# Inequivalent $\theta$ quantisations on a circle

## 1. Premises

A particle on a circle has an angle $\varphi$, defined modulo $2\pi$, and an angular momentum $L$ with Poisson bracket $\{\varphi,L\}=1$. Take as coordinate the single-valued function $e^{i\varphi}$, for which $\{L,e^{i\varphi}\}=-ie^{i\varphi}$. The rule $[\,\cdot\,,\cdot\,]=i\hbar\{\cdot\,,\cdot\}$ and the replacement $e^{i\varphi}\to U$ give

$$[L,U]=\hbar U. \tag{1}$$

A *representation* of (1) is a pair $(L,U)$ on a nonzero complex Hilbert space $\mathcal H$ that obeys P1 and P2. It is *irreducible* if it also obeys P3.

- **P1.** $U$ is unitary, and $L$ is self-adjoint with domain $D(L)$.
- **P2.** $U$ maps $D(L)$ onto itself, and (1) holds on $D(L)$.
- **P3.** No closed subspace other than $\{0\}$ and $\mathcal H$ is invariant under $U$, $U^\dagger$ and all rotations $T(a)=e^{-iaL/\hbar}$, $a\in\mathbb R$.

Two representations are *equivalent* if one unitary map carries both $L$ into $L'$ and $U$ into $U'$. Throughout, $h=2\pi\hbar$.

## 2. Classification

**Step 1: exponentiate the commutator.** By P2, $LU\psi=U(L+\hbar)\psi$ for $\psi\in D(L)$. Hence

$$U^\dagger LU=L+\hbar \tag{2}$$

as an equality of self-adjoint operators, domains included. The functional calculus commutes with unitary conjugation, so

$$U^\dagger T(a)U=e^{-ia(L+\hbar)/\hbar}=e^{-ia}\,T(a). \tag{3}$$

**Step 2: the full turn is a number.** At $a=2\pi$, (3) says that $T(2\pi)$ commutes with $U$, and so with $U^\dagger$. It also commutes with every $T(a)$. This family of operators is closed under adjoints, since $T(a)^\dagger=T(-a)$, and is irreducible by P3. By Schur's lemma a bounded operator commuting with such a family is a multiple of the identity. As $T(2\pi)$ is unitary,

$$T(2\pi)=e^{-i\theta}\,\mathbb 1,\qquad \theta\in[0,2\pi). \tag{4}$$

This defines $\theta$. Write $\nu=\theta/2\pi$.

**Step 3: allowed values of $L$.** Let $\mu_\psi$ be the spectral measure of $L$ in a state $\psi$. By (4) and the spectral theorem,

$$0=\big\|\big(T(2\pi)-e^{-i\theta}\big)\psi\big\|^2=\int\big|e^{-2\pi i\ell/\hbar}-e^{-i\theta}\big|^2\,d\mu_\psi(\ell).$$

The integrand is positive except at the points $\ell=\hbar(n+\nu)$, $n\in\mathbb Z$. Every $\mu_\psi$ is therefore concentrated on these points, and their spectral projectors sum to $\mathbb 1$. At least one projector is nonzero. So $L$ has a unit eigenvector $\chi$, with eigenvalue $\hbar(n_0+\nu)$ for some integer $n_0$.

**Step 4: build the ladder.** Define $|n\rangle=U^{\,n-n_0}\chi$ for all $n\in\mathbb Z$. These vectors have unit norm by P1 and lie in $D(L)$ by P2. By (2), $U$ raises an eigenvalue by $\hbar$ and $U^\dagger$ lowers it by $\hbar$:

$$L|n\rangle=\hbar(n+\nu)|n\rangle,\qquad U|n\rangle=|n+1\rangle. \tag{5}$$

The eigenvalues are distinct, so the vectors are orthonormal. Their closed span is invariant under $U$, $U^\dagger$ and $T(a)$. By P3 it is all of $\mathcal H$.

**Step 5: every $\theta$ occurs.** For any $\theta$, define $L$ and $U$ by (5) on square-summable sequences $(c_n)$, with $D(L)$ given by $\sum_n n^2|c_n|^2<\infty$. A real diagonal operator on its maximal domain is self-adjoint. The shift is unitary and maps this domain onto itself. Also

$$(LU-UL)|n\rangle=\hbar\big[(n+1+\nu)-(n+\nu)\big]|n+1\rangle=\hbar U|n\rangle,$$

so P1 and P2 hold.

For P3, let $\Pi$ project onto a closed invariant subspace. The family is closed under adjoints, so $\Pi$ commutes with each member. Commutation with $T(a)$ gives $(e^{-ian}-e^{-ian'})\langle n|\Pi|n'\rangle=0$ for all $a$, so $\Pi$ is diagonal. Commutation with $U$ makes its diagonal entries equal. Hence $\Pi=0$ or $\mathbb 1$.

**Step 6: different $\theta$ are inequivalent.** A unitary equivalence carries $T(2\pi)$ into $T'(2\pi)$ and leaves a multiple of the identity unchanged. It therefore requires $\theta=\theta'$. Conversely, if $\theta=\theta'$, the map $|n\rangle\mapsto|n\rangle'$ is an equivalence by (5).

**Theorem.** Under P1–P3, the equivalence classes of irreducible representations of (1) correspond one to one to $\theta\in[0,2\pi)$. In the class $\theta$,

$$\boxed{\operatorname{spec}L=\Big\{\hbar\Big(n+\frac{\theta}{2\pi}\Big):n\in\mathbb Z\Big\}} \tag{6}$$

and each eigenvalue is simple.

## 3. Wave functions and reflection

Represent $|n\rangle$ by $e^{in\varphi}/\sqrt{2\pi}$ on $[0,2\pi]$. Then $U$ is multiplication by $e^{i\varphi}$, and (5) gives

$$L=-i\hbar\,\partial_\varphi+\hbar\nu,\qquad \psi(2\pi)=\psi(0), \tag{7}$$

on absolutely continuous functions with square-integrable derivative.

The unitary map $\tilde\psi=e^{i\nu\varphi}\psi$ leaves $U$ unchanged. By the product rule, $-i\hbar\,\partial_\varphi\tilde\psi=e^{i\nu\varphi}L\psi$. An equivalent form of (7) is thus

$$\tilde L=-i\hbar\,\partial_\varphi,\qquad \tilde\psi(2\pi)=e^{i\theta}\tilde\psi(0).$$

Removing $\theta$ from the operator moves it into the boundary condition.

Now take $\theta'=-\theta$ modulo $2\pi$. By (6) the spectrum of $L'$ is the negative of that of $L$. Let $S$ send the ladder vector with eigenvalue $\ell$ to the primed ladder vector with eigenvalue $-\ell$. It is unitary and reverses the ladder:

$$SLS^\dagger=-L',\qquad SUS^\dagger=U'^\dagger. \tag{8}$$

This reflection maps a class to itself if and only if $\theta=0$ or $\theta=\pi$.

## 4. Energy levels

**P4.** The particle has mass $m$, moves freely on a circle of radius $R$, and has the Hamiltonian $H=L^2/2mR^2$.

$H$ is diagonal in the basis (5):

$$\boxed{E_n=\frac{\hbar^2}{2mR^2}\Big(n+\frac{\theta}{2\pi}\Big)^2.} \tag{9}$$

The lowest level is $\hbar^2\min(\nu,1-\nu)^2/2mR^2$. For given $mR^2$ it fixes $\theta$ up to the replacement $\theta\to2\pi-\theta$. By (8), the two classes so related have the same energy spectrum.

## 5. Magnetic flux and current

**P5.** The particle has charge $q\neq0$, and the circle encloses a prescribed static flux $\Phi$. Wave functions are periodic, and the field enters by minimal coupling. Positive current runs towards increasing $\varphi$; positive flux is related to that sense by the right-hand rule.

**Step 7: flux selects the class.** Choose the tangential vector potential $A_\varphi=\Phi/2\pi R$ on the circle. The $L$ in P4 is now the kinetic angular momentum,

$$L=R\Big(-\frac{i\hbar}{R}\,\partial_\varphi-qA_\varphi\Big)=-i\hbar\,\partial_\varphi+\hbar f,\qquad f=-\frac{q\Phi}{h}. \tag{10}$$

The added constant commutes with $U$, so (1) holds. The functions $\psi_k=e^{ik\varphi}/\sqrt{2\pi}$, $k\in\mathbb Z$, have $L\psi_k=\hbar(k+f)\psi_k$. Comparison with (6) gives $\nu=f-\lfloor f\rfloor$ and $n=k+\lfloor f\rfloor$. With the flux quantum $\Phi_0=h/|q|$,

$$\boxed{\theta=2\pi\,\frac{\Phi}{\Phi_0}\pmod{2\pi}\qquad(q<0).} \tag{11}$$

For $q>0$ the sign is reversed. Two fluxes give equivalent representations if and only if they differ by an integer multiple of $\Phi_0$.

**Step 8: find the current.** For smooth $\psi$, (10) and the product rule give

$$\psi^*L^2\psi=|L\psi|^2-i\hbar\,\partial_\varphi(\psi^*L\psi).$$

Insert this into the Schrödinger equation $i\hbar\,\partial_t\psi=H\psi$:

$$\partial_t|\psi|^2=\frac{2}{\hbar}\operatorname{Im}(\psi^*H\psi)=-\partial_\varphi\,\frac{\operatorname{Re}(\psi^*L\psi)}{mR^2}.$$

This is a continuity equation for the probability per unit angle. The electric current past a point is $q$ times the probability current, $I=q\operatorname{Re}(\psi^*L\psi)/mR^2$. In the state $\psi_k$ it is uniform:

$$I_k=\frac{q\hbar\,(k+f)}{2\pi mR^2}. \tag{12}$$

**Step 9: compare with the slope of the level.** Follow a level at fixed $k$, so that $E_k=\hbar^2(k+f)^2/2mR^2$ is smooth in $\Phi$. Since $df/d\Phi=-q/2\pi\hbar$,

$$\frac{dE_k}{d\Phi}=\frac{\hbar^2(k+f)}{mR^2}\Big(-\frac{q}{2\pi\hbar}\Big).$$

With (12), for either sign of $q$,

$$\boxed{I_k=-\frac{dE_k}{d\Phi}.} \tag{13}$$

For $0\le f<1$ the labels $k$ and $n$ coincide. Raising $f$ by 1 takes the energy and current of level $k$ into those of level $k+1$, so the set of levels and currents has period $\Phi_0$.

For $|\Phi|<\Phi_0/2$ the ground state is $k=0$, with current $-q^2\Phi/4\pi^2mR^2$. At $|\Phi|=\Phi_0/2$ two levels cross, carrying the opposite currents $\pm|q|\hbar/4\pi mR^2$. The ground-state current is therefore a sawtooth in $\Phi$.

## 6. The Cooper pair box

**Model.** A superconducting island is joined to a grounded reservoir by a Josephson junction of energy $E_J>0$. A capacitance $C_g$ couples it to a gate held at the static voltage $V_g$, and its total capacitance is $C_\Sigma$. Its states are $|N\rangle$, where $N\in\mathbb Z$ counts excess Cooper pairs; the model has no quasiparticles. The operator $U=e^{i\varphi}$ adds one pair.

Let $q_e>0$ be the elementary charge. The charge balance $-2q_eN=C_\Sigma V-C_gV_g$ gives the island potential

$$V=-\frac{2q_e}{C_\Sigma}(N-n_g),\qquad n_g=\frac{C_gV_g}{2q_e}.$$

The model Hamiltonian is $\tfrac12C_\Sigma V^2$ plus pair tunnelling:

$$H=4E_C(N-n_g)^2-\frac{E_J}{2}(U+U^\dagger),\qquad E_C=\frac{q_e^2}{2C_\Sigma}. \tag{14}$$

**Step 10: identify the class.** Put $L=\hbar(N-n_g)$. Then $(L,U)$ has the form (5), with

$$\theta=-2\pi n_g\pmod{2\pi}. \tag{15}$$

Written in $L$ and $U$, (14) contains no $n_g$: the offset charge acts by selecting the representation. The spectrum thus has period 1 in $n_g$. The charging term is (9) with $\hbar^2/2mR^2$ replaced by $4E_C$.

**Step 11: the levels are simple.** The charging levels tend to infinity and the tunnelling term is bounded, so the spectrum is discrete, $\varepsilon_0\le\varepsilon_1\le\dots$ The amplitudes of an eigenvector obey

$$\big[4E_C(N-n_g)^2-\varepsilon\big]c_N=\frac{E_J}{2}(c_{N+1}+c_{N-1}). \tag{16}$$

Take two eigenvectors $c,d$ with the same $\varepsilon$. Multiply each equation by the other amplitude and subtract: $w_N=c_Nd_{N+1}-c_{N+1}d_N$ is independent of $N$. Square-summability forces $w_N=0$. Two neighbouring amplitudes fix a solution of (16), so $c$ and $d$ are proportional.

**Step 12: the slope of a level.** For a simple level the Hellmann–Feynman theorem gives $d\varepsilon_j/dn_g=-8E_C\langle N-n_g\rangle_j$. Hence

$$\langle V\rangle_j=\frac{1}{2q_e}\,\frac{d\varepsilon_j}{dn_g}. \tag{17}$$

The reflection (8) preserves the form of $H$ and reverses $V$. So $n_g$ and $1-n_g$ give equal energies and opposite $\langle V\rangle_j$, and $\langle V\rangle_j=0$ at $\theta=0$ and $\theta=\pi$.

**Numerical illustration.** Assume the model parameters $C_\Sigma=$ 1 fF, $C_g=$ 0.1 fF and $E_J=$ 0.05 meV. Then $E_C=$ 0.0801 meV and $E_J/E_C=$ 0.624.

Diagonalise (14) on $-6\le N\le6$; widening the basis to $-10\le N\le10$ leaves the printed figures unchanged. The third column is the lowest charging level, from (9). The last is the expectation value of $V$ in the computed ground state.

| $n_g$ | $\theta$ | Lowest level at $E_J=0$ (meV) | $\varepsilon_0$ (meV) | $\varepsilon_1-\varepsilon_0$ (meV) | $\langle V\rangle_0$ (mV) |
|---|---|---|---|---|---|
| $0$ | $0$ | 0 | −0.00386 | 0.324 | 0 |
| $1/4$ | $3\pi/2$ | 0.0200 | 0.0149 | 0.168 | 0.0737 |
| $1/2$ | $\pi$ | 0.0801 | 0.0542 | 0.0499 | 0 |
| $3/4$ | $\pi/2$ | 0.0200 | 0.0149 | 0.168 | −0.0737 |

Between $\theta=0$ and $\theta=\pi$ the model's ground energy rises by 0.0580 meV. The inequivalent classes $\theta=3\pi/2$ and $\theta=\pi/2$ share their energies and are told apart by the sign of the island potential. By (15), the same class, with the same energies and potentials, recurs each time $V_g$ advances by $2q_e/C_g=$ 3.20 mV.

The plot below shows the two lowest levels of (14) over one period of $n_g$, for $E_C=$ 0.0801 meV and $E_J=$ 0.05 meV, together with the charging levels $4E_C(N-n_g)^2$ for $N=0$ and $N=1$. Both ends of the range belong to the class $\theta=0$, and the charging levels cross in the middle, at $n_g=1/2$, where $\theta=\pi$. Tunnelling turns this crossing into a gap of 0.0499 meV, close to $E_J$, and the mirror symmetry of $\varepsilon_0$ and $\varepsilon_1$ about $n_g=1/2$ expresses the reflection (8).

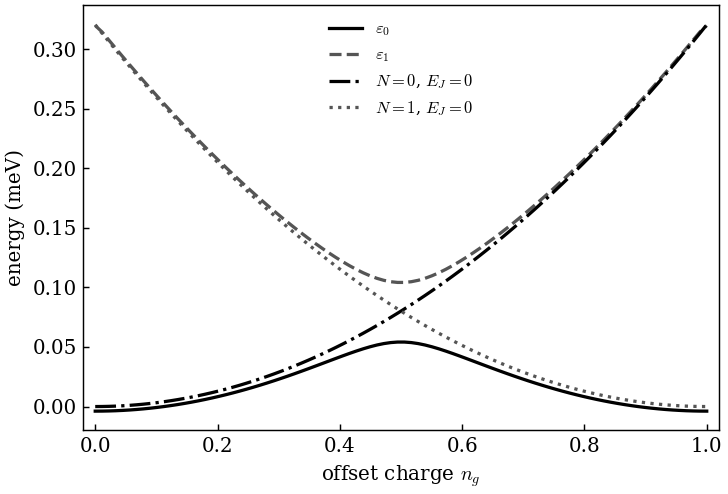

